APPENDIX. WIGNER CROSSOVER FOR AN EVENLY SPACED BAND LADDER

A crystal with many atoms per cell carries heat in two ways: each phonon band transports its own population, and pairs of bands transport heat through their coherences. For equally spaced bands with one common linewidth Γ and one common velocity-matrix modulus v, the sum of both contributions has the closed form

D = (πv²/Δ) coth(πΓ/Δ),

where D is the diffusivity of a mode and Δ is the band spacing. This appendix derives the formula, its two regimes and the linewidth at which the two contributions are equal.

1. Premises and conventions

The crystal has N_c cells of volume 𝒱 with N_at atoms each, hence 3N_at bands at every wavevector q. Frequencies ω_s and linewidths Γ are angular and carry the unit 1/s; the corresponding energies are ħω_s and ħΓ. The linewidth Γ is the decay rate of a mode's population, so the lifetime is 1/Γ and Γ is the full width at half maximum of the spectral line.

Premise 1. The phonons at q are described by a matrix n with elements n_ss'. In a temperature field T(x) this matrix obeys the Wigner transport equation with a relaxation-time collision term,

∂n/∂t + i[Ω, n] + ½{V, ∂n/∂x} = −Γ(n − n̄).   (1)

Here Ω is the diagonal matrix of the ω_s, and V is the Hermitian matrix of the velocity operator along x, with elements v_ss'. The matrix n̄ is diagonal and holds the Bose–Einstein occupations n̄_s at the local temperature. Coherences decay at the mean of the two linewidths, which is Γ here because all linewidths are equal.

Premise 2. The heat flux along x is

J = [ħ/(2𝒱N_c)] Σ_q Σ_ss' (ω_s + ω_s') v_ss' n_s's.   (2)

Premise 3. Around the mode s under study the bands form a ladder: the neighbours have frequencies ω_s + nΔ with n = −M, …, M. All pairs, including s' = s, have |v_ss'| = v. All frequencies in this window exceed Γ.

Premise 4. The temperature gradient T' = dT/dx is uniform and small, and the state is steady.

2. Linear response of the density matrix

Write n = n̄ + n¹, where n¹ is of first order in T'. Three simplifications follow. The time derivative vanishes in the steady state. The commutator [Ω, n̄] vanishes because both matrices are diagonal. The gradient of n¹ is of second order in T' and is dropped.

Let a_s = ∂n̄_s/∂T. The element ss' of the anticommutator term in (1) is then

½ v_ss' (a_s + a_s') T',

and the element ss' of i[Ω, n¹] is i(ω_s − ω_s') n¹_ss'. Equation (1) becomes algebraic for each pair:

[Γ + i(ω_s − ω_s')] n¹_ss' = −½ v_ss' (a_s + a_s') T'.

Its solution is

n¹_ss' = −½ v_ss' (a_s + a_s') T' / [Γ + i(ω_s − ω_s')].   (3)

For s = s' this reduces to −v_ss a_s T'/Γ, the Boltzmann result in the relaxation-time approximation.

3. Conductivity

The equilibrium part n̄ gives no flux: under time-reversal symmetry ω_s(−q) = ω_s(q) and v_ss(−q) = −v_ss(q), so the contributions of q and −q cancel.

Insert (3), with the labels exchanged, into (2). Since V is Hermitian, v_ss' v_s's = |v_ss'|². The pairs (s, s') and (s', s) have the same numerator and complex-conjugate denominators, so their sum keeps the real part of 1/[Γ + i(ω_s' − ω_s)]. This real part is the Lorentzian

L_ss' = Γ / [(ω_s − ω_s')² + Γ²].

Define the heat capacity of a mode as C_s = ħω_s a_s, so that ħa_s = C_s/ω_s. With J = −κT' the conductivity is

κ = [1/(𝒱N_c)] Σ_q Σ_ss' ¼(ω_s + ω_s')(C_s/ω_s + C_s'/ω_s') |v_ss'|² L_ss'.   (4)

The factors |v_ss'|², L_ss' and ω_s + ω_s' are symmetric in the two labels. Exchanging the labels in the term with C_s'/ω_s' therefore turns it into the term with C_s/ω_s, and

κ = [1/(𝒱N_c)] Σ_q Σ_s C_s D_s,

D_s = Σ_s' [(ω_s + ω_s')/(2ω_s)] |v_ss'|² L_ss'.   (5)

Equation (5) fixes the convention for the mode diffusivity used here: the heat carried by a pair is divided between its two modes in proportion to C_s/ω_s and C_s'/ω_s'.

4. Reduction to a lattice sum

On the ladder ω_s' = ω_s + nΔ, the frequency factor in (5) is

(ω_s + ω_s')/(2ω_s) = 1 + nΔ/(2ω_s).

The Lorentzian is even in n. The part of the factor that is odd in n thus cancels between n and −n for every M, and no assumption about the temperature or the heat capacities is needed. What remains is

D_M = v² Σ_{n=−M}^{M} Γ/(n²Δ² + Γ²).   (6)

Let D be the limit of D_M for M → ∞. The omitted terms are bounded by dropping Γ² from the denominator and comparing the sum with an integral:

D − D_M < 2v² (Γ/Δ²) ∫_M^∞ dn/n² = 2v²Γ/(MΔ²).   (7)

5. Evaluation of the sum

Set g = Γ/Δ. Then

D = (v²/Δ) Σ_n g/(n² + g²), with n running over all integers.

Euler's product for the sine, taken at an imaginary argument, reads

sinh(πg) = πg Π_{n≥1} (1 + g²/n²).

Take the logarithm and differentiate with respect to g. Differentiation term by term is allowed because the resulting series converges uniformly on every bounded interval of g. This gives

π coth(πg) = 1/g + Σ_{n≥1} 2g/(n² + g²).

The right-hand side is the required sum: 1/g is the term n = 0, and each term of the series combines n and −n. Hence

D = (πv²/Δ) coth(πΓ/Δ).   (8)

Because coth exceeds 1 for positive arguments, D > πv²/Δ. Division of (7) by this lower bound gives the relative error of using (8) for a finite symmetric ladder:

(D − D_M)/D < 2Γ/(πMΔ).   (9)

6. Populations and coherences

The term n = 0 in (6) comes from the diagonal of the density matrix and is the population part,

D_P = v²/Γ.

The terms with n ≠ 0 form the coherence part. With x = πΓ/Δ it is

D_C = D − D_P = (πv²/Δ)(coth x − 1/x).   (10)

The derivative of the last bracket is 1/x² − 1/sinh²x, which is positive since sinh x > x. The coherence part therefore grows with Γ, while the population part falls. Their sum falls, because coth x decreases with x.

Narrow lines, Γ ≪ Δ. In the terms with n ≠ 0, Γ² can be dropped beside n²Δ². With Σ_{n≥1} 1/n² = π²/6,

D_C ≈ 2v² (Γ/Δ²)(π²/6) = π²v²Γ/(3Δ²),

and therefore

D ≈ v²/Γ + π²v²Γ/(3Δ²).   (11)

The expansion coth x = 1/x + x/3 + … in (8) gives the same two terms. In this regime broadening reduces the population part and raises the coherence part in proportion to Γ.

Broad lines, Γ ≫ Δ. From the definition of coth,

coth x = 1 + 2/(e^{2x} − 1),

so the approach to the limit is exponential in Γ/Δ, and

D → πv²/Δ.   (12)

The same value follows when the sum over n is replaced by an integral: the area under the Lorentzian is π, and there are 1/Δ bands per unit of angular frequency. A larger Γ lowers the peak of the Lorentzian and brings in more partner bands, and the two effects compensate.

This compensation needs partner bands to be available. Each term of (6) is at most 1/Γ, so

D_M ≤ (2M + 1)v²/Γ.

This bound drops below πv²/Δ once Γ exceeds (2M + 1)Δ/π. The plateau thus belongs to the range Δ ≪ Γ ≪ MΔ.

7. The crossover linewidth

Define the crossover linewidth Γ* by equal population and coherence parts, D_P = D_C. Then D = 2D_P, or

(πv²/Δ) coth x = 2v²/Γ.

Multiplication by Γ/v² gives

x coth x = 2.   (13)

The left-hand side equals 1 + x(coth x − 1/x). The bracket vanishes at x = 0 and increases, so the left-hand side increases from 1. It also exceeds x and hence grows without bound. Equation (13) therefore has one positive root, x* = 1.915, and

Γ* = (x*/π)Δ = 0.610 Δ.   (14)

Two other markers lie nearby. The limiting laws v²/Γ and πv²/Δ intersect at Γ = Δ/π. At Γ = Δ the ratio D_C/D_P = x coth x − 1 has the value π coth π − 1 = 2.15, so coherences already dominate. The value Γ* lies between these two markers, and in this sense the crossover occurs at a linewidth of the order of the band spacing.

How does the total diffusivity behave while coherences take over from populations? The plot shows D_P, D_C and their sum D for the infinite ladder, each divided by the plateau value πv²/Δ, against Γ/Δ. The two parts cross at Γ*/Δ = 0.610, where the total has already fallen to within 4.4 percent of its plateau.

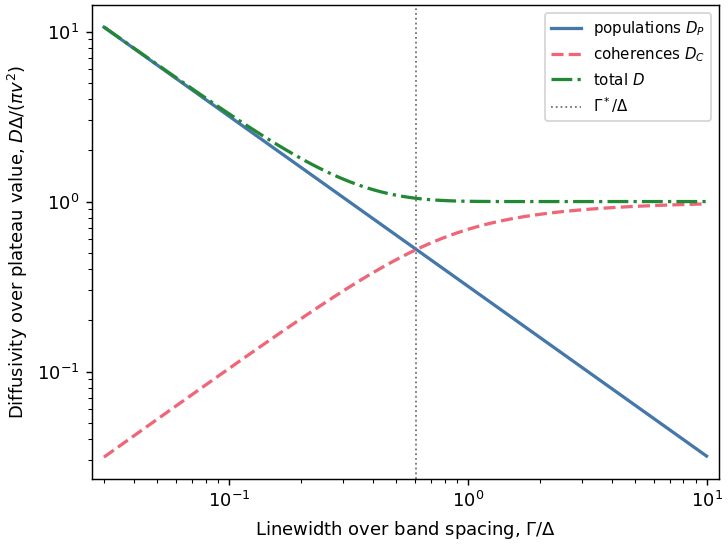

If the 3N_at bands fill the spectrum evenly up to ω_max, with frequencies jΔ for j = 1, …, 3N_at, the spacing is

Δ = ω_max/(3N_at),   (15)

and the crossover linewidth becomes

Γ* = x* ω_max/(3πN_at).   (16)

At fixed ω_max and v, doubling the number of atoms per cell halves the crossover linewidth and doubles the plateau diffusivity πv²/Δ.

8. Numerical illustration: a ladder with the cell size of CsPbBr₃

Take a model crystal with 20 atoms per cell, as in the CsPbBr₃ cell considered here. It has 60 bands. The remaining parameters are assumed: a highest phonon energy ħω_max = 20 meV, a common velocity modulus v = 300 m/s and a common linewidth ħΓ = 0.3 meV. The results below are properties of this model.

Equation (15) gives the spacing

ħΔ = 0.333 meV, or Δ = 5.06 × 10¹¹ 1/s.

The lowest band lies at ħΔ, above ħΓ, so every band satisfies the condition that its frequency exceeds its linewidth. The crossover linewidth from (16) is

ħΓ* = 0.203 meV,

which corresponds to a lifetime 1/Γ* = 3.24 ps. The assumed linewidth is larger, with Γ/Δ = 0.900 and a lifetime of 2.19 ps. Coherences should therefore carry more heat than populations. The separate parts are

population part: D_P = v²/Γ = 0.197 mm²/s,
coherence part: D_C = D − D_P = 0.365 mm²/s,
total from (8): D = 0.562 mm²/s.

The ratio D_C/D_P is 1.85, and the total exceeds the plateau value πv²/Δ = 0.558 mm²/s by 0.70 percent.

The finite number of bands can be checked directly. The mode j = 30 has 29 bands below it and 30 above it. Summing (5) over these bands, with the frequency factor kept, gives 0.552 mm²/s. This is 1.9 percent below the closed form, within the bound of 2.0 percent that (9) gives for M = 29. For this mid-spectrum mode, the model lies on the coherence-dominated side of the crossover.